Steady roughness from random grooves: the assumption of equal groove depth

The result. Parallel grooves of parabolic section and depth D are cut at random places in a surface. The local removal rate is the mean rate times 1 + z/L, where z is the height above the mean and L is a length that measures the height selectivity. For D ≪ L the steady height variance is

V₀ = (2/5) D L.

The condition D ≪ L stands for one replacement in the derivation: in the production of roughness, each groove is counted as if it had been cut at the mean height. The comments below locate this replacement, undo it, and evaluate the change for tungsten polishing with alumina and grooves 1 nm deep.

1. Beside "parallel grooves"

All grooves run along y and are long, so the height depends on x and on time. Each groove has width w. Groove centres form a Poisson process, uniform in x and in time. A given point is then covered by grooves at some mean rate λ, and its position within each groove is random. Let s be the distance from the groove's centre line divided by w/2. By symmetry s can be taken as uniform between 0 and 1.

At a point of mean height, the groove removes

q = D(1 − s²).

In the height balance at a single point, the width enters only through λ. It will cancel, because production and decay of roughness are both proportional to λ.

2. Beside "the mean rate times 1 + z/L"

A rate can be raised by more frequent grooves or by deeper ones. Here the depth carries the factor. A groove changes the height of a covered point according to

z → z − q u, with u = 1 + z/L.

This choice keeps the removal local. One groove covers many points at the same moment, and these have different heights. If its arrival depended on the height at its centre, the removal at x would depend on the height at another place. With the factor on the depth, each point responds to its own z.

D is therefore the centre depth of a groove cut at mean height. The correction found below belongs to this premise.

3. Beside "parabolic"

Three averages over s are needed:

m₁ = ⟨q⟩ = (2/3) D
m₂ = ⟨q²⟩ = (8/15) D²
m₃ = ⟨q³⟩ = (16/35) D³

They follow from integrating 1 − s², its square and its cube from 0 to 1. The mean removal rate at z = 0 is R = λm₁. At height z it is R(1 + z/L), as the result requires.

4. Beside "above the mean"

Heights are measured in a frame that descends at the speed R. Between grooves a point therefore rises in this frame at the rate R. Grooves lower it at the mean rate R(1 + z/L). Averaging gives

d⟨z⟩/dt = R − R(1 + ⟨z⟩/L) = −R⟨z⟩/L.

A surface that starts flat at z = 0 keeps ⟨z⟩ = 0, so the frame's zero is the mean height at all later times.

The average ⟨ ⟩ is over realisations of the groove process. It is also the average along a very long profile that starts flat. Points further apart than w share no groove, and each point responds to its own height, so their heights are independent. The law of large numbers then makes the two averages equal.

5. Beside "at random places"

The height z just before a groove was set by earlier grooves. The offset s of the new groove does not depend on them. Averages of products therefore factorise, for example ⟨z u q⟩ = ⟨z u⟩ m₁.

6. The balance, with nothing dropped

One groove changes the square of the height by

(z − q u)² − z² = −2 q z u + q² u².

The first term is the smoothing, the second the production of roughness. The steady rise of the points in the frame adds 2R⟨z⟩, which is zero. With V = ⟨z²⟩,

dV/dt = −2λm₁⟨z u⟩ + λm₂⟨u²⟩.

Since ⟨z⟩ = 0, the two averages are

⟨z u⟩ = V/L
⟨u²⟩ = 1 + V/L².

The balance becomes

dV/dt = −2λm₁V/L + λm₂(1 + V/L²).

It is closed: no higher moment of z appears.

7. The place where D ≪ L enters

The familiar result follows when ⟨u²⟩ is replaced by 1. Production is then λm₂, whatever the roughness already present, and the steady state is

V₀ = (L/2)(m₂/m₁) = (2/5) D L.

The factor u cannot be dropped from the smoothing term as well. With u = 1 there, ⟨z u⟩ would be ⟨z⟩ = 0, nothing would oppose the production, and V would grow without limit. The assumption is thus a selective one: height dependence is kept in the mean removal and discarded in the squared depth.

8. Why the correction is of first order in D/L

The typical height is √V₀, so the typical relative change of groove depth is √V₀/L. This is of order √(D/L), and one might expect a correction of that order. It is absent because

u² = 1 + 2z/L + z²/L²,

and the middle term averages to zero. Grooves on high places are deeper, grooves on low places are shallower, and the linear parts cancel. The square remains. Its average V/L² is of order D/L, since V₀/L² = 2D/(5L).

9. The corrected variance

Setting dV/dt = 0 in the full balance gives

2(m₁/L)V − (m₂/L²)V = m₂.

With m₂/m₁ = 4D/5 this is

V = (2/5) D L / (1 − 2D/(5L)).

The first correction follows by expansion:

V ≈ (2/5) D L [1 + 2D/(5L)].

The sign is positive: variable groove depth makes the surface rougher. The steady balance can also be written as V = V₀(1 + V/L²). The relative excess of the variance is therefore equal to the mean square relative variation of groove depth.

The premise for the full formula is D < L. A groove then multiplies u by 1 − q/L, which is positive because q ≤ D < L, and between grooves u rises. Starting from u = 1, it stays positive, so every groove removes material.

D/L is varied from 0 up to the limit 1 of this premise, and the steady variance is plotted in units of the equal-depth value V₀; no other parameter enters this ratio. The first correction follows the full formula closely at small D/L and falls below it as D/L grows. Towards D/L = 1 the full variance approaches 1.67 V₀, the first correction 1.40 V₀.

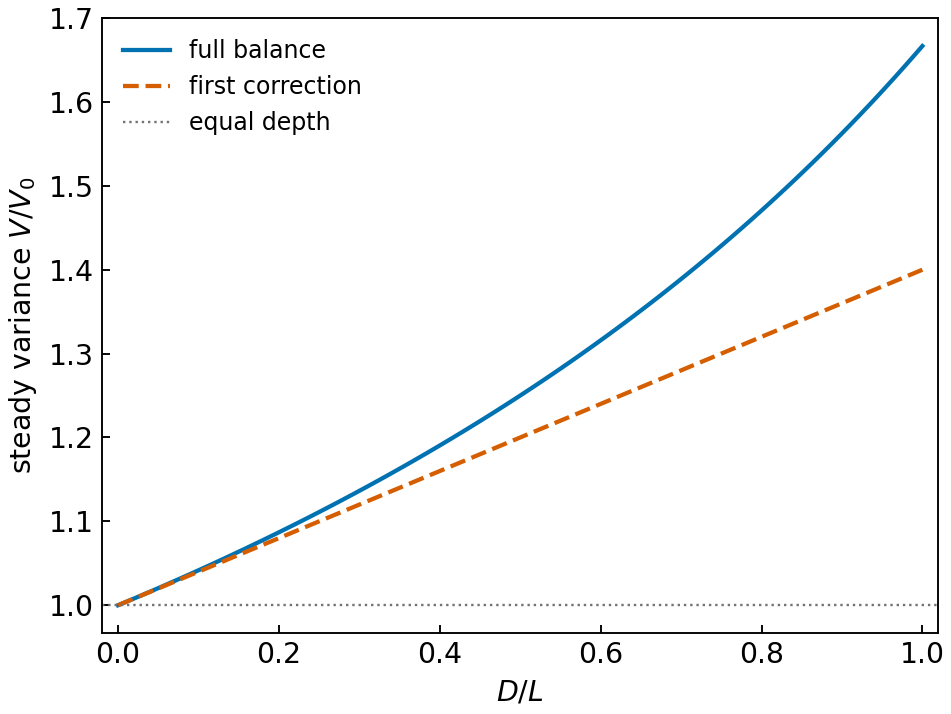

10. A second route, from groove to groove

The same variance follows without a differential equation. Let u be the value just before a groove. The groove multiplies it by b = 1 − q/L. During the following wait, u rises by (m₁/L)v, where v is an exponential variable of mean 1. The value before the next groove is

u′ = b u + (m₁/L) v.

In the steady state u′ and u have the same distribution. Their mean is 1. Equating the mean squares, with ⟨v²⟩ = 2, gives

⟨u²⟩ = ⟨b²⟩⟨u²⟩ + 2⟨b⟩(m₁/L) + 2(m₁/L)².

Here ⟨b⟩ = 1 − m₁/L and ⟨b²⟩ = 1 − 2(m₁/L) + m₂/L². The terms in m₁² cancel, and

⟨u²⟩ = 1/[1 − (m₂/m₁)/(2L)] = 1/(1 − 2D/(5L)).

Subtracting 1 and multiplying by L² returns the V of comment 9. The average just before grooves equals the average over time, because Poisson arrivals that are independent of the past see time averages.

11. Size in the setting

Take a tungsten surface polished with alumina, with D = 1 nm. The selectivity length is an assumed model parameter, L = 20 nm. The formulas contain D and L and no other property of metal or abrasive, so the numbers below are results of this model.

Equal-depth variance: V₀ = 8 nm²
Equal-depth rms height: √V₀ = 2.83 nm
First correction to the variance: 2D/(5L) = 2 %
Full variance: V = 8.16 nm²
Full rms height: √V = 2.86 nm
Full excess of the variance: V/V₀ − 1 = 2.04 %

The rms height rises by 28.7 pm. The rms relative variation of groove depth is √V/L = 14.3 %. Its square is the excess of the variance, as comment 9 requires.

12. How the size depends on L

The next lines keep D = 1 nm and use further assumed values of L.

L (nm) | √V₀ (nm) | √V (nm) | excess of variance (%)
5 | 1.41 | 1.47 | 8.70
10 | 2 | 2.04 | 4.17
50 | 4.47 | 4.49 | 0.806

A smaller L means stronger selectivity. It lowers the roughness and raises the relative correction.

The condition D ≪ L can be turned into a stated tolerance. If the excess of the variance may be at most δ, then 2D/(5L) may be at most δ/(1 + δ), so

L ≥ (2D/5)(1 + δ)/δ.

For δ = 10 % and the present D, this requires L of at least 4.40 nm.

13. Beside "steady"

Let H = Rt be the mean thickness removed since the surface was flat. Dividing the full balance by R gives

dV/dH = 4D/5 − (2/L)(1 − 2D/(5L)) V.

Its solution with V = 0 at H = 0 approaches the steady value as

1 − exp(−H/H₀), with H₀ = L/[2(1 − 2D/(5L))].

With equal-depth production the corresponding length is L/2. The correction lengthens the approach by the same factor by which it raises the steady variance. The initial slope 4D/5 is unchanged, because a flat surface has u = 1 everywhere.

For the model of comment 11, H₀ = 10.2 nm. After a removal of 30 nm the variance has reached 94.7 % of its steady value.

14. A quantity that the assumption gets wrong in sign

The variance changes by a relative amount of order D/L. The asymmetry of the height distribution changes already in its leading term.

To see this, define a comparison process in which the assumption holds without approximation. Every groove removes q, whatever the height, and a smooth term −Rz/L is added to dz/dt. The mean rates are the same as before. The variance is (2/5) D L for every D/L. The smooth term adds material where z < 0, so this process serves as a mathematical reference.

Let T = ⟨z³⟩. In the comparison process the balance of z³ is

0 = −3RT/L − λm₃,

which gives

T = −(L/3)(m₃/m₁) = −(8/35) D² L.

The negative sign means that the distribution has its longer tail towards low heights.

With variable depth, the change of z³ in one groove is

(z − q u)³ − z³ = −3 q z² u + 3 q² z u² − q³ u³.

The averages over z are

⟨z² u⟩ = V + T/L
⟨z u²⟩ = 2(V/L) + T/L²
⟨u³⟩ = 1 + 3(V/L²) + T/L³.

The rise of the points in the frame contributes 3RV, which cancels the V in the first average. The steady state obeys

3(m₁/L)T = 3[2(V/L) + T/L²]m₂ − [1 + 3(V/L²) + T/L³]m₃.

For small D/L, T is of order D²L. The terms of order D³ then give

T ≈ 2(m₂/m₁)V₀ − (L/3)(m₃/m₁) = (16/25 − 8/35) D² L = (72/175) D² L.

The second part is the one found before. The first part is new and larger in size. It comes from the linear term 2z/L of u², which averaged to zero in the variance. Multiplied by a further z, it no longer does. High places receive deeper grooves and so a stronger random spread, which lengthens the upper tail.

For D = 1 nm and the assumed L = 20 nm, the skewness T/V^(3/2) from the full steady equation is 0.366. The comparison process gives −0.202.

15. What may be kept from the equal-depth result

Under the premises used here (Poisson grooves, parabolic section, depth proportional to 1 + z/L, and D < L), the variance (2/5) D L is the leading term for small D/L. Its first correction is the factor 1 + 2D/(5L). The third moment needs the height dependence of groove depth from the start.